Amorphous interlayer thickness at the first crystalline nucleus

A flat amorphous interlayer grows between a metal layer and a silicon layer. Consider a patch of this interlayer with area S. Its thickness is x, with x = 0 at time t = 0. At constant temperature the growth law is x² = Kt, so K is an area per time and dx/dt = K/(2x). Crystalline silicide nuclei form at random and independently throughout the amorphous volume. Their steady rate J, per volume and per time, does not depend on x or on position. Crystals from outside do not enter the patch. The symbol k is the Boltzmann constant.

Problem 1. Counting nuclei in a growing volume

Find the mean number ν of nucleation events up to thickness x at constant temperature, counting events throughout the volume Sx without subtracting the volume of earlier nuclei. Compare it with the number that would form if the interlayer had its final thickness from the beginning.

Solution. In the interval dt the volume Sx contributes JSx dt events on average. The growth law gives dt = (2x/K) dx. With x′ as the integration variable,

ν(x) = ∫₀ˣ JSx′ (2x′/K) dx′ = (2/3) JSx³/K.

As a function of time the same number is

ν(t) = (2/3) JS √K t^(3/2).

A layer with thickness x throughout the time t = x²/K would give JSxt = JSx³/K events. The growing layer gives two thirds of this number, because the time average of its thickness is 2x/3.

Problem 2. The characteristic thickness and time

Define x_c as the thickness at which ν = 1. Find x_c and the time t_c at which it is reached. How do they change when K is doubled at fixed J and S, or when S is made eight times larger at fixed K and J?

Solution. Setting (2/3) JSx_c³/K = 1 gives

x_c = [(3/2) K/(JS)]^(1/3).

The unit of K/(JS) is a volume, so the cube root is a length. The growth law then gives

t_c = x_c²/K = [(9/4)/(J²S²K)]^(1/3).

Doubling K multiplies x_c by 2^(1/3) and t_c by 2^(−1/3). Faster growth brings the layer to a greater thickness in a shorter time before the mean count reaches one. An area eight times larger halves x_c and divides t_c by four. A value of x_c therefore has to be stated together with its area S.

The two equations can be inverted. If x_c and t_c are known for a stated S, then

K = x_c²/t_c,  J = (3/2)/(S x_c t_c).

Problem 3. The thickness at the actual first event

The condition ν = 1 concerns a mean. Find the probability that the patch has no nucleus at thickness x, and the mean, median and standard deviation of the thickness at which its first nucleus appears. Let the adjoining layers be thick enough for growth to continue until that event. If two silicide phases, 1 and 2, nucleate independently at rates J₁ and J₂, which one appears first?

Solution. Let P be the probability that no nucleus has formed. An empty patch acquires its first nucleus at the rate JSx, so

dP/dt = −JSx P.

With P = 1 at x = 0, integration gives P = exp(−ν). Since ν = (x/x_c)³,

P(x) = exp[−(x/x_c)³].

At x = x_c the probability of an empty patch is 1/e, or 0.368. The probability density of the first-nucleus thickness is

f(x) = −dP/dx = (3x²/x_c³) exp[−(x/x_c)³].

The substitution v = (x/x_c)³ turns the moments into gamma functions:

⟨x⟩ = x_c ∫₀^∞ v^(1/3) e^(−v) dv = Γ(4/3) x_c = 0.893 x_c,

⟨x²⟩ = Γ(5/3) x_c².

The standard deviation is therefore

[Γ(5/3) − Γ(4/3)²]^(1/2) x_c = 0.325 x_c.

The median follows from P = 1/2 and equals (ln 2)^(1/3) x_c = 0.885 x_c. The mean, median and standard deviation are all proportional to x_c, with factors that do not contain temperature.

For two phases, the total rate is J = J₁ + J₂. Given that a first event occurs in dt, the probability that it belongs to phase 1 is J₁Sx dt/(JSx dt) = J₁/J. This ratio is independent of x at constant temperature. The sum J sets the thickness at the first nucleus, while the ratio of the rates sets the probability of each phase.

Problem 4. The apparent activation energy

Define the local activation energy of a positive quantity Y by

E_Y = −d ln Y/d(1/kT).

Thus Y = Y₀ exp(−E/kT), with constant Y₀ and E, has E_Y = E. Find the activation energies of x_c and t_c at fixed S. Then express E_J for two competing phases, and for a rate J = J₀ exp[−(Q + W)/kT] with constant J₀ and Q and a temperature-dependent nucleation barrier W(T).

Solution. The logarithm of the characteristic thickness is

ln x_c = (1/3)[ln(3/2) + ln K − ln J − ln S].

Differentiation at fixed S gives

E_x = (E_K − E_J)/3.

The order of the difference matters. If E_J > E_K, then E_x is negative and x_c decreases on heating. If E_J < E_K, x_c increases on heating. For equal energies its slope vanishes.

From ln t_c = 2 ln x_c − ln K,

E_t = 2E_x − E_K = −(E_K + 2E_J)/3.

The reciprocal time 1/t_c consequently has the activation energy (E_K + 2E_J)/3. Temperature series of both x_c and t_c separate the two processes:

E_K = 2E_x − E_t,  E_J = −E_x − E_t.

For two phases with local energies E₁ and E₂, differentiation of ln(J₁ + J₂) gives

E_J = (J₁E₁ + J₂E₂)/(J₁ + J₂).

Each phase enters with its probability of appearing first.

For the rate with a barrier, write b = 1/kT. Then

E_J = d[b(Q + W)]/db = Q + W + b dW/db.

Since b dT/db = −T, the result is

E_J = Q + W − T dW/dT.

The energy that enters E_x is thus the slope of ln J, including the temperature dependence of the barrier.

Problem 5. The same event during a heating ramp

A calorimeter heats the sample at the constant rate β = dT/dt > 0. At each instant let growth obey d(x²)/dt = K(T), and let nucleation have its steady rate J(T). Both rates follow Arrhenius laws with constant prefactors and positive constant energies E_K and E_J. Denote by T_c the temperature at which ν = 1 and by x_r the thickness at that moment. Find x_r with 1/T expanded to first order about T_c, for a ramp that begins far enough below T_c for its lower time limit to be extended to −∞ with x = 0 there.

Solution. Let s be the time measured from the moment when T = T_c. The expansion is 1/T = 1/T_c − βs/T_c². The rates become

K = K_c exp(κs),  κ = E_Kβ/(kT_c²),

J = J_c exp(γs),  γ = E_Jβ/(kT_c²),

where K_c and J_c are the values at T_c. Integration of the growth law gives

x² = (K_c/κ) exp(κs),

so x_r² = K_c/κ. The mean number at s = 0 is

ν = S ∫ J x ds = SJ_c x_r ∫ exp[(γ + κ/2)s] ds = SJ_c x_r/(γ + κ/2),

with both integrals taken from −∞ to 0. The condition ν = 1 fixes T_c through

SJ_c x_r = γ + κ/2.

Replacing κ by K_c/x_r² and γ/κ by E_J/E_K gives

x_r³ = [K_c/(2J_cS)] (1 + 2E_J/E_K).

In terms of the isothermal thickness x_c evaluated at T_c,

x_r = x_c(T_c) [(1 + 2E_J/E_K)/3]^(1/3).

For E_J = E_K the ramp and isothermal thicknesses agree. For E_J > E_K the ramp thickness is greater, because the ratio J/K was smaller during the earlier part of the growth.

The bracket contains no temperature. A series of ramps at different β, plotted as ln x_r against 1/(kT_c), therefore has the slope −E_x, with the same E_x = (E_K − E_J)/3 as the isothermal series. Moreover, x_r² = K_c/κ can be written as

β/T_c² = kK_c/(E_K x_r²).

The activation energy of β/T_c² is thus E_K − 2E_x = (E_K + 2E_J)/3. This is also the activation energy of 1/t_c in the isothermal series.

Problem 6. A model Ni/amorphous silicon multilayer in calorimetry

A multilayer of Ni and amorphous silicon has a period of 60 nm. Each period contains two interfaces, and an amorphous interlayer grows at each. The model assumes equal interlayers, no volume change on mixing, and layer thicknesses for which Ni and silicon run out together. Each interlayer can then grow to half the period.

The patch area is S = 10⁶ nm². At 500 K the assumed rates are K = 0.2 nm²/s and J = 10¹² cm⁻³ s⁻¹. The assumed constant activation energies are E_K = 1.4 eV and E_J = 2.6 eV. The assumed heat released per volume of amorphous interlayer is H = 4000 J/cm³, independent of temperature.

(a) Find x_c and t_c for isothermal holds at 480, 500 and 520 K, and obtain the apparent activation energy from the outer two holds.
(b) Find the heat of interlayer formation released up to x_c at 500 K.
(c) Find T_c and x_r for ramps at 0.1 and 0.5 K/s, and check the first-order expansion by integrating the faster ramp numerically.

Solution. (a) The Arrhenius laws give K and J at each temperature, and Problem 2 gives

T = 480 K: x_c = 9.86 nm, t_c = 1880 s
T = 500 K: x_c = 6.69 nm, t_c = 224 s
T = 520 K: x_c = 4.68 nm, t_c = 31.4 s

The outer two thicknesses give

E_x = −k ln[x_c(520 K)/x_c(480 K)]/(1/520 K − 1/480 K) = −0.400 eV,

which equals (E_K − E_J)/3. The negative sign expresses the decrease of x_c on heating.

All three thicknesses are below half the period. Even at 480 K, where x_c is greatest, the probability that a patch grows to half the period without a nucleus is 5.7 × 10⁻¹³. At 500 K the mean first-nucleus thickness Γ(4/3) x_c is 5.98 nm. In a sample made of many such patches, the expected fraction still without a nucleus at x_c is 1/e.

(b) An interlayer of thickness x has released the heat q = Hx per unit interface area. At x_c and 500 K this is 26.8 J/m². In this model the accumulated heat per interface area, divided by H, gives the thickness up to the first nucleus. Since H is constant, q at x_c has the same apparent activation energy as x_c.

(c) Solving SJ_c x_r = γ + κ/2 for T_c, with x_r² = K_c/κ, gives

β = 0.1 K/s: T_c = 506.5 K, x_r = 6.91 nm
β = 0.5 K/s: T_c = 522.5 K, x_r = 5.22 nm

The faster ramp reaches ν = 1 at a higher temperature and a smaller thickness. In both ramps x_r is 1.16 times the isothermal x_c at the same T_c. The slope between the two ramps gives E_x = −0.400 eV, in agreement with the isothermal holds.

Temperature, meaning that of the hold or T_c of the ramp, is varied in the plot of x_c and x_r, with S = 10⁶ nm², E_K = 1.4 eV, E_J = 2.6 eV and the assumed rates at 500 K held fixed. Both thicknesses decrease as the temperature rises, and the ramp curve lies above the isothermal one by the same factor of 1.16 throughout.

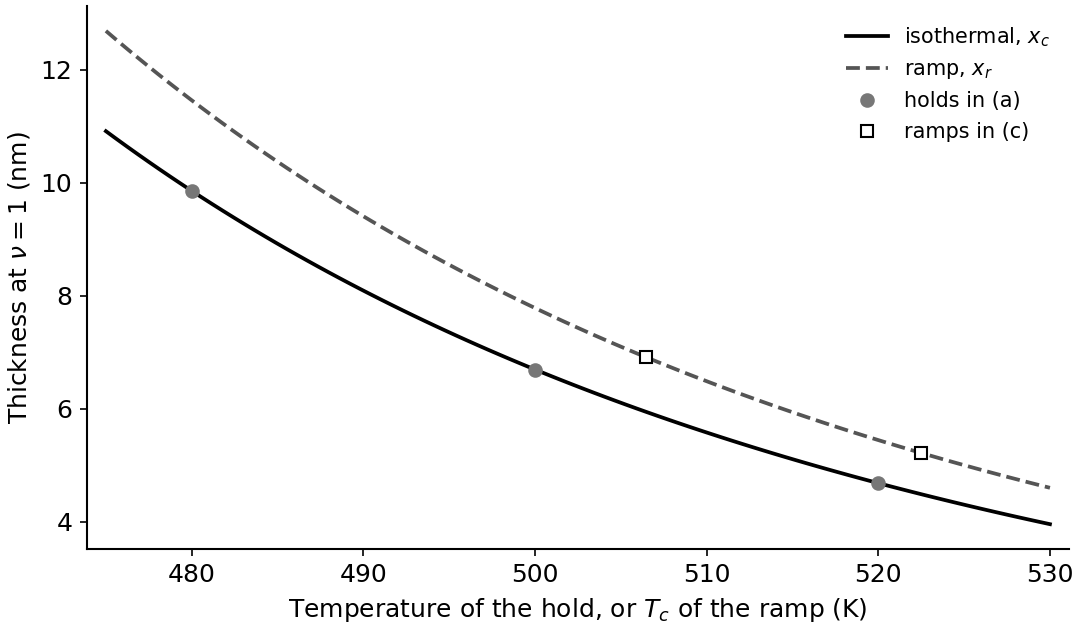

For the numerical check, the full Arrhenius laws enter

x²(T) = (1/β) ∫ K dT′,  ν = (S/β) ∫ J x dT′.

The first integral runs from 300 K to T, and the second from 300 K to T_c, with x = 0 at 300 K. For the ramp at 0.5 K/s and the T_c listed above, integration gives x = 5.06 nm and ν = 0.933. The mean count differs from one by less than one tenth.

For the isothermal patch the result is x_c = [(3/2) K/(JS)]^(1/3), with apparent activation energy (E_K − E_J)/3. In the model multilayer, isothermal holds and ramps both give this energy as −0.400 eV.